# Constrained DFT: maximise over the multiplier

Constrained density functional theory (DFT) finds the lowest energy of a system that has a prescribed number of electrons in a chosen region. A Lagrange multiplier $V$ enforces the prescription, and the constrained state lies at the **maximum** of a function $W(V)$. The attempt worked out below minimises $W$ instead and is **wrong**: it puts the electron on the opposite centre and returns an energy below that of the ground state.

## Definitions and model

### The constrained problem

The nuclei are fixed, and so is the total number of electrons. The energy functional $E[\rho]$ of the electron density $\rho$ includes the repulsion between the nuclei. Its minimum over the admissible densities is the ground-state energy $E_0$. We assume that this minimum, and the other minima over densities below, are attained.

A weight $w(\mathbf r)$, with values between 0 and 1 and independent of $\rho$, marks the region. The population of the region is

$$N_w[\rho]=\int w(\mathbf r)\,\rho(\mathbf r)\,d^3r ,$$

and $N_0$ is its ground-state value. For a target population $N_c$ we want the constrained energy

$$E_c=\min_{\rho:\;N_w[\rho]=N_c}E[\rho]. \tag{1}$$

The difference $E_c-E_0$ is the cost of holding the charge. We introduce the multiplier with a plus sign:

$$L[\rho,V]=E[\rho]+V\,\big(N_w[\rho]-N_c\big),\qquad W(V)=\min_\rho L[\rho,V]. \tag{2}$$

With this convention $V$ is an energy, and each electron sees the added potential energy $V w(\mathbf r)$. A positive $V$ repels electrons from the region and a negative $V$ attracts them. The density that minimises $L$ at given $V$ is $\rho_V$, and its population is $N(V)=N_w[\rho_V]$.

### Stretched H₂⁺ and a donor pair

One electron moves in the field of two unit positive charges, A at $z=-R/2$ and B at $z=R/2$. With $r_A$ and $r_B$ its distances from them, the Hamiltonian in scaled units is

$$\hat H=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}+\frac1R .$$

For H₂⁺ the unit of length is the Bohr radius $a_0$ and the unit of energy is the hartree $E_h$.

The same Hamiltonian describes one electron shared by two donors in a model semiconductor. The premises are a single isotropic parabolic band of mass $m^*$, point-charge donors, and a relative permittivity $\kappa$ that screens all three Coulomb terms. The units of length and energy then become

$$\ell=a_0\,\kappa\,\frac{m_e}{m^*},\qquad \mathcal E=\frac{E_h}{\kappa^2}\,\frac{m^*}{m_e},$$

where $m_e$ is the free-electron mass. With the assumed values $m^*/m_e=$ 0.3 and $\kappa=$ 12, they are $\ell=$ 2.12 nm and $\mathcal E=$ 56.7 meV.

We take the scaled separation $R=$ 6, which is 0.318 nm for the protons and 12.7 nm for the donors. The weight is 1 in the half-space $z<0$, on the side of A, and 0 in the other half. The target is $N_c=$ 0.95, so the electron is to be held mostly on A.

### Reduction to two states

We restrict the wavefunction to real combinations of the two 1s orbitals $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$. All numbers below belong to this two-orbital model. It needs four integrals:

$$S=\langle a|b\rangle=e^{-R}\Big(1+R+\frac{R^2}{3}\Big),\qquad J=\langle a|r_B^{-1}|a\rangle=\frac1R-e^{-2R}\Big(1+\frac1R\Big),$$

$$K=\langle a|r_A^{-1}|b\rangle=e^{-R}(1+R),\qquad q=\langle b|w|b\rangle=\frac12\Big(1+\frac R2\Big)e^{-R}.$$

Here $q$ is the part of one orbital's density that lies beyond the midplane. The orthonormal combinations $\phi_\pm=(a\pm b)/\sqrt{2(1\pm S)}$ diagonalise the Hamiltonian in this basis, with energies

$$E_\pm=-\frac12+\frac1R-\frac{J\pm K}{1\pm S}=\bar E\mp t ,$$

$$\bar E=-\frac12+\frac1R-\frac{J-KS}{1-S^2},\qquad t=\frac{K-JS}{1-S^2}.$$

By mirror symmetry each of $\phi_\pm$ has half of its density on either side. The weight couples the two states through

$$d=\langle\phi_+|w|\phi_-\rangle=\frac{1-2q}{2\sqrt{1-S^2}} .$$

At our separation $d=$ 0.4956, and for H₂⁺ $t=$ 0.259 eV. The normalised state $\psi=\cos\theta\,\phi_++\sin\theta\,\phi_-$ has

$$E=\bar E-t\cos2\theta,\qquad N_w=\tfrac12+d\sin2\theta . \tag{3}$$

Since $t>0$, the ground state is $\theta=0$, with $E_0=\bar E-t$ and $N_0=1/2$.

## The wrong attempt

**This attempt contains a faulty line, and its answer is wrong.**

**Line 1.** Insert (3) into (2):

$$L=\bar E+V\big(\tfrac12-N_c\big)-t\cos2\theta+Vd\sin2\theta . \tag{4}$$

**Line 2.** Minimise over the state. With $\Omega=\sqrt{t^2+d^2V^2}$, the last two terms have the least value $-\Omega$, reached at $\cos2\theta=t/\Omega$ and $\sin2\theta=-Vd/\Omega$. Therefore

$$W(V)=\bar E+V\big(\tfrac12-N_c\big)-\Omega,\qquad N(V)=\frac12-\frac{d^2V}{\Omega}. \tag{5}$$

**Line 3 (faulty).** "The energy is variational and $V$ is one more variable, so minimise over it as well":

$$E_c\overset{\text{wrong}}{=}\min_V W(V).$$

**Line 4.** Search the interval $-V_b\le V\le V_b$, with the bound $V_b=$ 0.2 in scaled units, or 5.44 eV for H₂⁺. Because $N_c>1/2$, both $V$-dependent terms of $W$ fall as $V$ rises from zero. For $V>0$ we also have

$$\frac{W(-V)-W(V)}{2}=V\big(N_c-\tfrac12\big)>0 ,$$

so each negative multiplier gives a higher value than its positive counterpart. The minimum on the interval is at $V=+V_b$.

**Line 5 (wrong answer).** Report $W(V_b)$ as the constrained energy. The cost of holding the electron on proton A comes out as

$W(V_b)-E_0=$ −4.90 eV. **(Wrong.)**

## The symptom

**The cost is negative.** The densities allowed in (1) are a subset of those over which $E_0$ is the minimum. A minimum over a subset cannot be lower than the minimum over the whole set, so $E_c\ge E_0$. The reported value violates this inequality, which is enough to reject it.

**The constraint is not met.** Equation (5) gives $N(V_b)=$ 0.00668 against the target 0.95. The positive multiplier has raised the potential energy around A and driven the electron to B.

**The answer depends on the search interval.** Doubling $V_b$ changes the reported cost to −10.0 eV, and doubling it again gives −20.3 eV. Problem (1) contains no $V_b$, so its solution cannot depend on it. Without the bound the search has no answer, because $W\to-\infty$ as $V\to+\infty$.

## The faulty line

Lines 1 and 2 are correct, and lines 4 and 5 carry out what line 3 demands. The fault in line 3 is that it applies the variational principle, a statement about densities, to the multiplier.

Hold a density fixed and look at $L$ as a function of $V$. It is a straight line of slope $N_w[\rho]-N_c$. If the density meets the constraint, the line is flat at the height $E[\rho]$. Otherwise the line is unbounded in both directions. Hence

$$\sup_V L[\rho,V]=\begin{cases}E[\rho], & N_w[\rho]=N_c,\\ +\infty, & N_w[\rho]\ne N_c.\end{cases}$$

Taking the supremum over $V$ puts an infinite penalty on every density that violates the constraint. Problem (1) is therefore

$$E_c=\min_\rho\,\sup_V L[\rho,V].$$

Taking the infimum over $V$ assigns $-\infty$ to those same densities, and so rewards the violation. Changing the sign convention in (2) does not help: it replaces $W(V)$ by $W(-V)$, which mirrors the curve and leaves a maximum a maximum.

## The mended derivation

### Step 1: each value of W is a lower bound

Let $\rho_c$ solve (1). It is an admissible trial density in (2), and its constraint term vanishes. For every $V$,

$$W(V)\le L[\rho_c,V]=E_c . \tag{6}$$

The best of these lower bounds is the highest, whereas line 3 selects the lowest. Moreover $W(0)=E_0$, so minimising over any interval that contains $V=0$ cannot produce a positive cost.

### Step 2: the bound is reached at the maximum

Assume there is a multiplier $V^*$ whose minimising density meets the constraint, $N(V^*)=N_c$. Then $W(V^*)=E[\rho_{V^*}]$. This density is one of the candidates in (1), so $W(V^*)\ge E_c$. Together with (6) this gives

$$\boxed{E_c=W(V^*)=\max_V W(V)=\max_V\,\min_\rho L[\rho,V]} \tag{7}$$

Equation (7) replaces line 3. It rests on the existence of $V^*$ and on the inner minimum being the global one. No convexity of $E[\rho]$ was used.

### Step 3: the slope is the constraint error

Assume now that $\rho_V$ is unique, varies smoothly with $V$, and makes $L$ stationary against admissible changes of density. The change of $\rho_V$ then contributes nothing to the first derivative of $W$, and the explicit dependence on $V$ remains:

$$\frac{dW}{dV}=\int w\,\rho_V\,d^3r-N_c . \tag{8}$$

A stationary point of $W$ is thus a point where the constraint holds. The search in line 4 ended on a boundary, where the slope was −0.943 instead of zero.

### Step 4: the curvature is never positive

Take $V=\lambda V_1+(1-\lambda)V_2$ with $0\le\lambda\le1$. Since $L$ is a straight line in $V$ at fixed density,

$$W(V)=\lambda L[\rho_V,V_1]+(1-\lambda)L[\rho_V,V_2]\ge\lambda W(V_1)+(1-\lambda)W(V_2).$$

So $W$ is concave, and its second derivative cannot be positive.

Define the static response $\chi(\mathbf r,\mathbf r')=\delta\rho(\mathbf r)/\delta v(\mathbf r')$ as the change of the minimising density under an added external potential energy $v$. It is taken at fixed electron number and in the presence of $Vw$. A change $dV$ adds the potential energy $w\,dV$, so differentiating (8) gives

$$\frac{d^2W}{dV^2}=\frac{dN}{dV}=\iint w(\mathbf r)\,\chi(\mathbf r,\mathbf r')\,w(\mathbf r')\,d^3r\,d^3r'\equiv\chi_{ww}\le0 . \tag{9}$$

Raising the potential energy in a region cannot increase its population. Where $\chi_{ww}<0$ at $V^*$, the maximum is strict.

### Step 5: the multiplier is the slope of the cost

Let $V^*$ vary smoothly with the target. In $E_c=W(V^*)$, the change of $V^*$ drops out because $dW/dV=0$ there. The explicit term $-VN_c$ in (2) leaves

$$\frac{dE_c}{dN_c}=-V^* . \tag{10}$$

Differentiating $N(V^*)=N_c$ gives $dV^*/dN_c=1/\chi_{ww}$, provided $\chi_{ww}\ne0$. Hence $d^2E_c/dN_c^2=1/|\chi_{ww}|$. At $N_c=N_0$ the multiplier is zero, and to second order in $N_c-N_0$

$$E_c\approx E_0+\frac{(N_c-N_0)^2}{2\,|\chi_{ww}(0)|}. \tag{11}$$

The same response makes $W$ curve downward in $V$ and makes $E_c$ curve upward in $N_c$.

### Step 6: forces gain a constraint term

Let the weight depend differentiably on the position $\mathbf R_A$ of nucleus A, and let the set of admissible densities be independent of that position. The functional $E[\rho]$ depends on $\mathbf R_A$ through the electron–nucleus potential energy $v_{\rm ext}$ and the nuclear repulsion $E_{nn}$. At the solution $L$ is stationary in both $\rho$ and $V$, so the force $-\nabla_AE_c$ at fixed $N_c$ follows from the explicit dependence:

$$\mathbf F_A=-\int\rho\,\nabla_Av_{\rm ext}\,d^3r-\nabla_AE_{nn}-V^*\int\rho\,\nabla_Aw\,d^3r . \tag{12}$$

Here $\rho=\rho_{V^*}$. The last term arises because the region moves with the nucleus.

## The mended result for the two centres

Differentiating (5) gives $dW/dV=N(V)-N_c$, in agreement with (8), and

$$\chi_{ww}(V)=-\frac{d^2t^2}{\Omega^3}<0 . \tag{13}$$

Define the polarisation $p=(N_c-\tfrac12)/d$. For $|p|<1$ the equation $N(V^*)=N_c$ has one solution, at which $\Omega=t/\sqrt{1-p^2}$. It gives

$$V^*=-\frac td\,\frac{p}{\sqrt{1-p^2}},\qquad E_c-E_0=t\Big(1-\sqrt{1-p^2}\Big). \tag{14}$$

We can check this without a multiplier. In (3) the constraint fixes $\sin2\theta=p$, so $\cos2\theta=\pm\sqrt{1-p^2}$. The lower of the two energies is $\bar E-t\sqrt{1-p^2}$, which is the $E_c$ of (14).

The condition $|p|<1$ restricts the target to values below $\tfrac12+d=$ 0.9956. As the target approaches this limit, $V^*\to-\infty$ and the cost tends to $t$. Our target has $p=$ 0.908, so the multiplier assumed in step 2 exists. For H₂⁺ it is $V^*=$ −1.13 eV, an attractive potential around A, and the cost is 0.151 eV.

The multiplier $V$ is varied in the figure, which shows $W(V)-E_0$ from (5) for H₂⁺ at fixed $R=$ 6 and $N_c=$ 0.95. The concave curve stays below the cost $E_c-E_0$ everywhere except at its maximum $V^*$, where it touches it. For positive $V$ it falls below the ground-state level and keeps falling, and the wrong attempt follows this branch beyond the plotted range to $V_b=$ 5.44 eV.

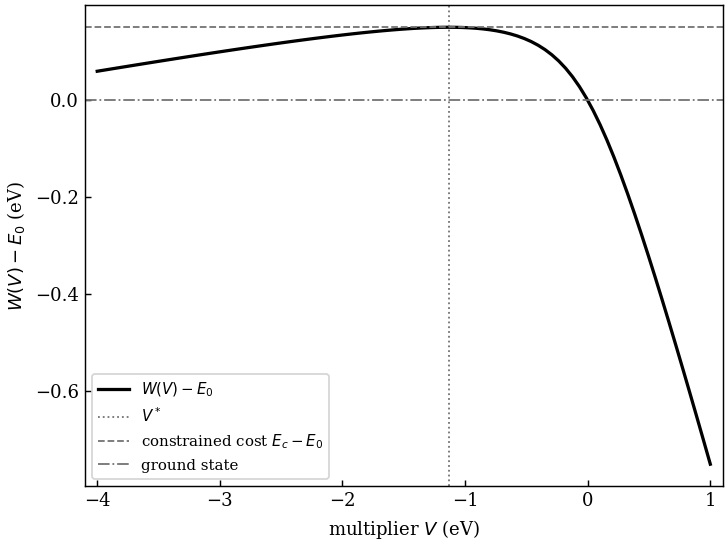

The following values for H₂⁺ show $W$ rising to its maximum where the population meets the target, and falling beyond it.

| Point | $V$ (eV) | $N(V)$ | $W-E_0$ (eV) |
|---|---|---|---|
| Twice $V^*$ | −2.27 | 0.983 | 0.126 |
| $V^*$, the maximum | −1.13 | 0.950 | 0.151 |
| $V^*/2$ | −0.567 | 0.864 | 0.132 |
| Ground state | 0 | 1/2 | 0 |
| $V_b$, the wrong answer | 5.44 | 0.00668 | −4.90 |

With $|\chi_{ww}(0)|=d^2/t$, the quadratic formula (11) gives the cost $tp^2/2$, or 0.107 eV. Its ratio to the full cost in (14) is $(1+\sqrt{1-p^2})/2$. This ratio tends to 1 for small $p$ and equals 0.709 at our target.

### The force between the centres

In the model the orbitals move with the centres, so we apply the argument of step 6 to (4), differentiating at fixed $\theta$ and $V$. With primes for $d/dR$, and a positive force pushing the centres apart,

$$F_R=-\bar E'+t'\cos2\theta-V d'\sin2\theta . \tag{15}$$

The last term is the model's constraint force, in which $d'$ includes the motion of the orbitals. At the solution, $V=V^*$, $\sin2\theta=p$ and $\cos2\theta=\sqrt{1-p^2}$. For H₂⁺ the total is −1.25 eV/nm, of which the constraint term contributes 0.0687 eV/nm.

### The direction of the update

By (8), a gradient step of size $\eta>0$ on $W$ is

$$V_{k+1}=V_k\pm\eta\,\big[N(V_k)-N_c\big],$$

with the upper sign for ascent and the lower for descent. The mean value theorem gives, for some $\xi$ between $V_k$ and $V^*$,

$$V_{k+1}-V^*=\big(1\mp\eta\,|\chi_{ww}(\xi)|\big)\,(V_k-V^*).$$

For descent the factor exceeds 1, so any starting error grows, whatever the step size. For ascent with $\eta=t/d^2$, equation (13) makes the factor $1-t^3/\Omega(\xi)^3$, which is at least 0 and below 1. The iterates then stay between the starting value and $V^*$ and converge to $V^*$. The mended rule lowers $V$ when the region holds too few electrons and raises it when the region holds too many.

## The size of the error

Subtracting the constrained energy from the wrong answer gives

$$\Delta=W(V_b)-E_c=-V_b\big(N_c-\tfrac12\big)-\sqrt{t^2+d^2V_b^2}+t\sqrt{1-p^2}. \tag{16}$$

The error is negative, as (6) and the strict maximum require. Its slope with respect to $V_b$ is $N(V_b)-N_c$, which tends to $-(N_c-\tfrac12+d)$ for large $V_b$. Widening the search therefore makes the error grow without limit, with a limiting slope of magnitude 0.946.

The table compares the two procedures. The wrong force is (15) evaluated at $V_b$ with the angle of line 2. The donor columns follow from the same scaled results with the assumed mass and permittivity.

| Quantity | H₂⁺, wrong | H₂⁺, mended | Donors, wrong | Donors, mended |
|---|---|---|---|---|
| Multiplier | 5.44 eV | −1.13 eV | 11.3 meV | −2.36 meV |
| Population on A | 0.00668 | 0.950 | 0.00668 | 0.950 |
| Cost | −4.90 eV | 0.151 eV | −10.2 meV | 0.314 meV |
| Force $F_R$ | 0.343 eV/nm | −1.25 eV/nm | 0.0179 meV/nm | −0.0652 meV/nm |

Minimising over the multiplier underestimates the constrained energy by 5.05 eV for stretched H₂⁺ and by 10.5 meV for the model donor pair. In both systems this is 33.5 times the cost being sought. The slip also reverses the signs of the multiplier and the cost. With the bound $V_b=$ 0.2 in scaled units, the wrong force between the two centres is repulsive, whereas the mended force is attractive.